Dear colleague,

In a model with one interface step and an assumed electron mass, your readings of the valley splitting against lateral field, together with the orbital spacing, determine where the step lies under the dot, the magnitude of the phase jump it gives to the valley coupling, and how far apart the mean positions of the two valley states are. Where the splitting responds linearly to field noise, that distance sets the dephasing of a valley superposition by the noise. I derive the relations first, then invert your readings and carry their errors through to each result.

## Your data

The dot holds one electron, and a uniform field $F$ is applied along the in-plane axis $x$. The values below are made up for this exercise and rounded as readings are.

| Reading $i$ | Field $F_i$ (kV/m) | Valley splitting $E_i$ (μeV) |
|---|---|---|
| 1 | −200 | 100.9 |
| 2 | −100 | 44.9 |
| 3 | 0 | 58.9 |
| 4 | 100 | 106.7 |
| 5 | 200 | 118.5 |

Each splitting has an independent standard error $\sigma_E$ of 0.5 μeV, and I take the set fields to be free of error. A separate, independent measurement gives the orbital spacing $\hbar\omega$ as 2.00 ± 0.04 meV. The field along $x$ fluctuates about its set value with a root-mean-square amplitude $\sigma_F$ of 100 V/m. I use readings 1 to 3 to find the parameters and hold back readings 4 and 5 as a test.

## The model

The electron has charge $-e$, with $e>0$, and an assumed in-plane mass $m$ of 0.2 electron masses. Both valleys share this mass and the same harmonic confinement, centred at $x=0$ when $F=0$. Spin is left out. The valleys are coupled by a local complex function $\Delta(x)$ that is fixed to the interface and independent of $F$ and of the other in-plane coordinate. Motion along that coordinate then separates, leaving

$$H=\frac{p^2}{2m}+\frac12 m\omega^2x^2+eFx+V(x),\qquad V(x)=\begin{pmatrix}0&\Delta(x)\\ \Delta^*(x)&0\end{pmatrix}. \tag{1}$$

The two lowest levels, $E_-<E_+$, are the valley states, and the splitting is $E_v=E_+-E_-$. Each inferred number below is a parameter or prediction of this model with the assumed mass.

## Field tuning and the dipole difference

Completing the square in (1) gives

$$\frac12 m\omega^2x^2+eFx=\frac12 m\omega^2(x-X)^2-\frac12 m\omega^2X^2,\qquad X=-\frac{eF}{m\omega^2}. \tag{2}$$

The field moves the parabola to $X$ without changing its curvature. For your dot the displacement is 0.0952 nm per kV/m, directed against the field. The last term of (2) shifts both levels equally, so $E_v$ depends on $F$ through $X$.

Since $\partial H/\partial F=ex$, the Hellmann–Feynman theorem gives $dE_\pm/dF=e\langle x\rangle_\pm$ for nondegenerate levels. With $d=\langle x\rangle_+-\langle x\rangle_-$, the two statements combine to

$$\frac{dE_v}{dF}=e\,d=-\frac{e}{m\omega^2}\,\frac{dE_v}{dX}. \tag{3}$$

No expansion in $\Delta$ has entered (3). The slope of your tuning curve, divided by $e$, is the distance between the mean positions. The static electric dipole of the upper state minus that of the lower is $-ed$.

To obtain $E_v(X)$ I now take $|\Delta|\ll\hbar\omega$ and work to first order in $\Delta$. Let $|n\rangle$ be the real oscillator states centred at $X$, and let $\ell=\sqrt{\hbar/m\omega}$. Degenerate perturbation theory diagonalises the valley matrix $\bar V=\langle0|V|0\rangle$. Its eigenvectors $\chi_\pm$ have eigenvalues $\pm|\bar\Delta|$, so that

$$E_v=2|\bar\Delta|,\qquad \bar\Delta(X)=\frac{1}{\sqrt\pi\,\ell}\int_{-\infty}^{\infty}\Delta(x)\exp\!\left[-\frac{(x-X)^2}{\ell^2}\right]dx. \tag{4}$$

Both unperturbed states $|0\rangle\chi_\pm$ have mean position $X$, so the dipole difference must come from admixed orbitals. The operator $x-X$ connects $|0\rangle$ to $|1\rangle$ with matrix element $\ell/\sqrt2$, and to no other orbital. The admixture of $|1\rangle$ is $-|1\rangle V_{10}\chi_\pm/\hbar\omega$, where $V_{10}=\langle1|V|0\rangle$. Also $\partial_X|0\rangle=|1\rangle/(\sqrt2\,\ell)$, which gives $\partial_X\bar V=\sqrt2\,V_{10}/\ell$. Therefore

$$\langle x\rangle_\pm-X=-\frac{\sqrt2\,\ell}{\hbar\omega}\,\chi_\pm^\dagger V_{10}\chi_\pm=\mp\frac{1}{2m\omega^2}\frac{dE_v}{dX}. \tag{5}$$

The difference of the two displacements reproduces (3). The lower state moves toward larger splitting and the upper state toward smaller splitting, each by $|d|/2$.

## The tuning curve of one step

I assume that the interface has one straight step, perpendicular to $x$, at an unknown position $x_s$. The coupling has the same unknown magnitude $\Delta_0$ on both sides, and its phase jumps by an unknown angle $\theta$:

$$\Delta(x)=\Delta_0\exp\!\left[\tfrac{i}{2}\,\theta\,\operatorname{sgn}(x-x_s)\right].$$

Reversing $\theta$ conjugates $H$ and leaves its spectrum unchanged. The splittings therefore cannot give the sign of $\theta$, and I take $0<\theta<\pi$.

Let $F_s$ be the field that centres the dot on the step, and $F_\ell$ the field that moves it by $\ell$:

$$F_s=-\frac{m\omega^2x_s}{e},\qquad F_\ell=\frac{\sqrt{m\hbar\omega^3}}{e},\qquad v=\frac{x_s-X}{\ell}=\frac{F-F_s}{F_\ell}.$$

Your orbital spacing makes $\ell$ equal to 13.8 nm and $F_\ell$ equal to 145 kV/m. The Gaussian average of $\operatorname{sgn}(x-x_s)$ is $-\operatorname{erf}v$, so (4) gives $\bar\Delta=\Delta_0[\cos(\theta/2)-i\sin(\theta/2)\operatorname{erf}v]$. It follows that

$$E_v^2=E_{\min}^2+B\,g(v),\qquad g(v)=\operatorname{erf}^2v,\qquad B=E_\infty^2-E_{\min}^2. \tag{6}$$

Here $E_\infty=2\Delta_0$ is the splitting far from the step, and $E_{\min}=E_\infty\cos(\theta/2)$ is the splitting with the dot centred on it. Differentiating (6) and using (3) gives

$$e\,d=\frac{B\,g'(v)}{2E_vF_\ell},\qquad g'(v)=\frac{4}{\sqrt\pi}\operatorname{erf}(v)\exp(-v^2). \tag{7}$$

The three unknowns are now $E_{\min}$, $E_\infty$ and $F_s$.

## The inversion

By (6), the splitting increases strictly with $|F-F_s|$. Your readings satisfy $E_2<E_3<E_1$. The first inequality puts $F_s$ nearer to $F_2$ than to $F_3$, and the second puts it nearer to $F_3$ than to $F_1$. Because the fields are equally spaced,

$$F_2<F_s<\tfrac12(F_2+F_3).$$

Write $v_i$ and $g_i$ for the values of $v$ and $g$ at reading $i$. Differences of the squared splittings remove $E_{\min}$, and their ratio removes $B$:

$$R=\frac{E_3^2-E_2^2}{E_1^2-E_2^2}=\frac{g_3-g_2}{g_1-g_2}.$$

Your readings give $R$ = 0.178, which lies between 0 and 1. What remains is one equation for $F_s$:

$$G(F_s)=R\,g_1+(1-R)\,g_2-g_3=0. \tag{8}$$

As $F_s$ rises through its interval, $g_1$ and $g_2$ grow while $g_3$ falls, so $G$ increases strictly. At the lower end $g_2=0$ and $g_1=g_3$, which makes $G=-(1-R)g_1$ negative. At the upper end $g_2=g_3$, which makes $G=R(g_1-g_2)$ positive. Equation (8) therefore has one root and no other. Solving it numerically gives $F_s$ = -60.3 kV/m.

The other parameters follow by substitution:

$$B=\frac{E_1^2-E_2^2}{g_1-g_2},\qquad E_{\min}^2=E_2^2-Bg_2,\qquad E_\infty^2=E_{\min}^2+B,$$

$$\theta=2\arccos\frac{E_{\min}}{E_\infty},\qquad x_s=-\frac{eF_s}{m\omega^2}. \tag{9}$$

The step lies at $x_s$ = 5.74 nm and turns the phase by 2.68 rad. The ratio $\Delta_0/\hbar\omega$ comes out as 0.030, in keeping with the premise of weak coupling.

Reading 3 is taken at zero field, where (7) gives a position difference $d_3$ of 0.679 nm. It is positive, as is $x_s$: the upper state is displaced toward the step and the lower state away from it, as (5) requires. The difference between the static dipoles of the two states has magnitude 32.6 debye.

## How your errors carry through

I propagate the errors to first order and hold the assumed mass fixed. Let $\eta=\delta\omega/\omega$ be the relative error of the orbital spacing, with a standard deviation $\sigma_\eta$ of 2.0 percent. Since $F_\ell\propto\omega^{3/2}$, at a fixed applied field

$$\delta v=-\frac{\delta F_s}{F_\ell}-\frac32\,v\,\eta .$$

Varying (6) and using (7) for the term in $\delta v$ gives

$$\delta E_v=\frac{E_{\min}(1-g)}{E_v}\,\delta E_{\min}+\frac{E_\infty\,g}{E_v}\,\delta E_\infty-ed\,\delta F_s-b\,\eta,\qquad b=\frac32\,ed\,(F-F_s). \tag{10}$$

The coefficient of $\delta F_s$ is the dipole difference $-ed$. A reading is thus sensitive to the step position in proportion to the dipole difference at its field.

Evaluate (10) at readings 1 to 3. Let $J$ be the $3\times3$ matrix whose row $i$ holds the coefficients of $\delta E_{\min}$, $\delta E_\infty$ and $\delta F_s$ at reading $i$. Its determinant is nonzero for your data, so

$$\begin{pmatrix}\delta E_{\min}\\ \delta E_\infty\\ \delta F_s\end{pmatrix}=J^{-1}\begin{pmatrix}\delta E_1+b_1\eta\\ \delta E_2+b_2\eta\\ \delta E_3+b_3\eta\end{pmatrix}. \tag{11}$$

An error in the orbital spacing acts as a correlated error in all three splittings. For the derived quantities, varying (9) and (7) gives

$$\delta\theta=-\frac{2}{\sqrt B}\left(\delta E_{\min}-\frac{E_{\min}}{E_\infty}\,\delta E_\infty\right),\qquad \delta x_s=-\frac{e\,\delta F_s}{m\omega^2}-2x_s\eta,$$

$$\frac{\delta d_3}{d_3}=\frac{2(E_\infty\delta E_\infty-E_{\min}\delta E_{\min})}{B}-\frac{\delta E_3}{E_3}-\lambda\,\frac{\delta F_s}{F_\ell}-\frac32(1+\lambda v_3)\,\eta,$$

where

$$\lambda=\frac{g''(v_3)}{g'(v_3)}=\frac{2\exp(-v_3^2)}{\sqrt\pi\,\operatorname{erf}v_3}-2v_3 .$$

The errors of the three parameters are correlated, so I insert (11) into these expressions before squaring. Each quantity $Q$ then has a variation that is linear in the four independent errors, and its variance is a sum of squares:

$$\delta Q=\sum_{i=1}^3w_i\,\delta E_i+w_\eta\,\eta,\qquad \sigma_Q^2=\sigma_E^2\sum_{i=1}^3w_i^2+w_\eta^2\sigma_\eta^2. \tag{12}$$

For $F_s$ the weights $w_1$, $w_2$ and $w_3$ are 0.25, 0.52 and −0.83 kV/m per μeV, so reading 3 carries the most weight in locating the minimum. The table lists the square roots of the two contributions to the variance and the total standard error.

| Quantity | Value | Error from splittings | Error from $\hbar\omega$ | Total error |
|---|---|---|---|---|
| $E_{\min}$ (μeV) | 27.6 | 0.9 | 0.9 | 1.3 |
| $E_\infty$ (μeV) | 120.5 | 0.6 | 1.8 | 1.9 |
| $F_s$ (kV/m) | -60.26 | 0.51 | 0.24 | 0.56 |
| $\theta$ (rad) | 2.679 | 0.017 | 0.009 | 0.019 |
| $x_s$ (nm) | 5.74 | 0.05 | 0.21 | 0.21 |
| $d_3$ (nm) | 0.679 | 0.010 | 0.011 | 0.015 |

The splittings contribute more than the orbital spacing to the error of $F_s$. The order is reversed for $x_s$, because converting a field into a distance brings in the factor $\omega^{-2}$.

For the two readings held back, (6) supplies the predictions, and (10) to (12) supply their errors. At $F_4$ I predict 107.1 ± 0.7 μeV, against your 106.7 μeV. At $F_5$ I predict 119.2 ± 1.6 μeV, against your 118.5 μeV. These readings did not enter the inversion, so their error $\sigma_E$ adds in quadrature to that of the prediction. Both differences are smaller than one combined standard error, and the single step is consistent with all five readings.

A single dip, down to $E_{\min}$ = 27.6 μeV at $F_s$ = -60.3 kV/m, marks where the dot is centred on the step, and on either side the splitting rises symmetrically toward $E_\infty$. The curve is (6) plotted against $F$, with $\hbar\omega$ held at 2.00 meV and the parameters found from readings 1 to 3, so it passes through those three by construction. Readings 4 and 5 test it on the side where it levels off and the dipole difference, given by its slope, dies away.

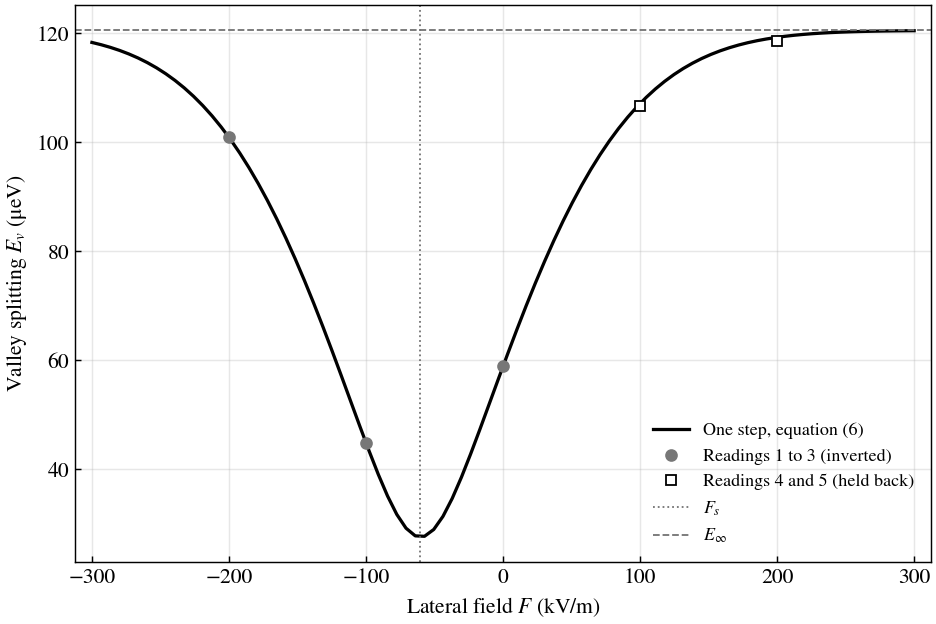

## What the field noise does

I take the noise $\delta F$ to be Gaussian with zero mean, constant during one run and independent from run to run. By (2) it displaces the dot by 9.5 pm root mean square. A superposition of the two valley states of each run has the coherence factor $C(t)=\langle\exp(-iE_vt/\hbar)\rangle$, where the average is over runs.

At zero set field I keep the term linear in $\delta F$. By (3), the splitting then fluctuates with standard deviation $e|d_3|\sigma_F$, which is 0.068 μeV. The Gaussian average gives

$$|C(t)|=\exp\!\left[-(t/T_2^*)^2\right],\qquad T_2^*=\frac{\sqrt2\,\hbar}{e|d_3|\sigma_F}.$$

With $\sigma_F$ taken as given, $T_2^*$ has the same relative error as $d_3$. It equals 13.7 ± 0.3 ns.

At $F=F_s$ the dipole difference (7) vanishes, and I keep the quadratic term. Since $g\simeq4v^2/\pi$ for small $v$, equation (6) becomes

$$E_v\simeq E_{\min}+\frac12\kappa(F-F_s)^2,\qquad \kappa=\frac{4B}{\pi E_{\min}F_\ell^2}.$$

Suppose that your set field misses $F_s$ by an amount $f$, and define the scaled time $s=\kappa\sigma_F^2t/\hbar$. Completing the square in the Gaussian average of $\exp[-i\kappa(f+\delta F)^2t/2\hbar]$ gives

$$|C(t)|=(1+s^2)^{-1/4}\exp\!\left[-\frac{f^2}{2\sigma_F^2}\,\frac{s^2}{1+s^2}\right]. \tag{13}$$

For $f=0$, the coherence falls to $\exp(-1)$ at $s=\sqrt{\exp(4)-1}$, a time of 16 μs. Your data, however, fix $F_s$ with a standard error that is 5.6 times $\sigma_F$. If $f$ equals that standard error, (13) reaches $\exp(-1)$ after 0.56 μs. This is 41 times the value at zero field, but shorter by a factor of 28 than the value at the minimum itself.

By (12), reducing $\sigma_E$ and $\sigma_\eta$ by a common factor reduces the error of $F_s$ by that factor. To locate the field of vanishing dipole difference with a standard error equal to the noise amplitude of 100 V/m, it suffices for you to measure the same three splittings to 0.089 μeV and the orbital spacing to 7.2 μeV.